# The empty core of an electron path

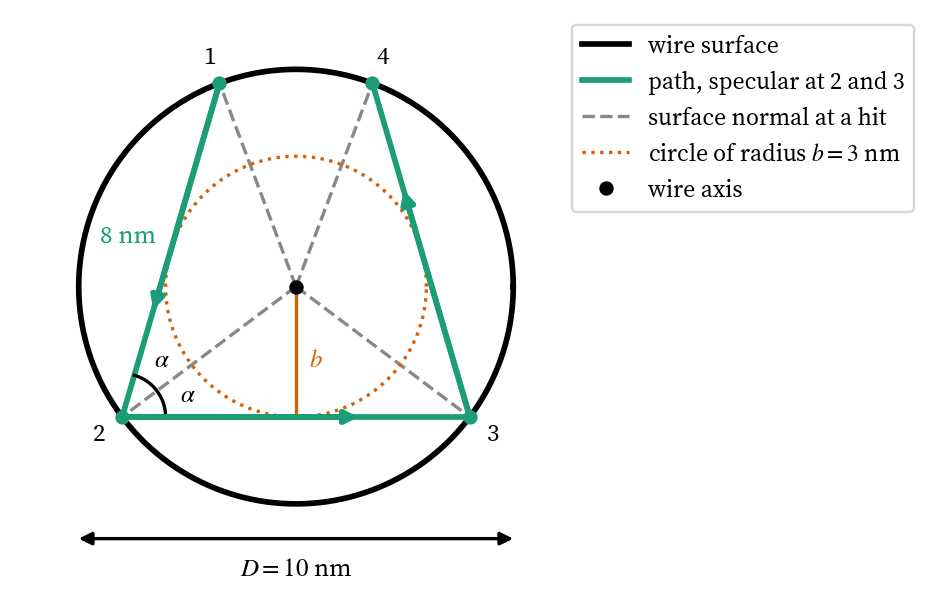

**Problem.** An electron crosses a round metal wire, seen here in cross-section. It moves in straight lines, without scattering in the metal, and every reflection is specular. Why does it never enter the dotted circle, and does the empty core survive if the path continues forever?

**Solution.**

*1. What protects the core.* Follow the dashed lines from the hits: they all meet at one point. A specular reflection reverses only the velocity component along such a line, so the wall's push has no lever arm about the wire axis. The angular momentum about the axis,

$$L_z = m v_\perp b,$$

is therefore conserved, where $m$ is the mass and $v_\perp$ the speed in the cross-section. Since $v_\perp$ is conserved too, so is $b$, the closest distance to the axis. Each green chord can touch the dotted circle but not cut it.

*2. Whether the path repeats.* Take the right triangle formed by the axis, the foot of the orange line and hit 3. Its sides give

$$\sin\alpha = \frac{b}{D/2} = \frac{3}{5}, \qquad \alpha = 36.87^\circ.$$

Each flight advances the hit point around the wire by $180^\circ - 2\alpha = 106.26^\circ$. Three flights make $318.78^\circ$, and the missing part of the full turn is the gap you see at the top.

Could a later hit land exactly on 1? Only if $\alpha$ were a rational fraction of $180^\circ$. By Niven's theorem, such an angle between $0^\circ$ and $90^\circ$ can have a rational sine strictly between 0 and 1 only if that sine is $\tfrac12$. Ours is $\tfrac35$, so the path never closes.

*3. The long run.* The chords come arbitrarily close to every point of the outer ring, yet the core stays empty. Its share of the cross-section is

$$\left(\frac{3}{5}\right)^2 = 36\,\%.$$

The core owes its stability to the conserved $b$, without any need for a repeating orbit. A single diffuse reflection can change $b$ and send the electron through it.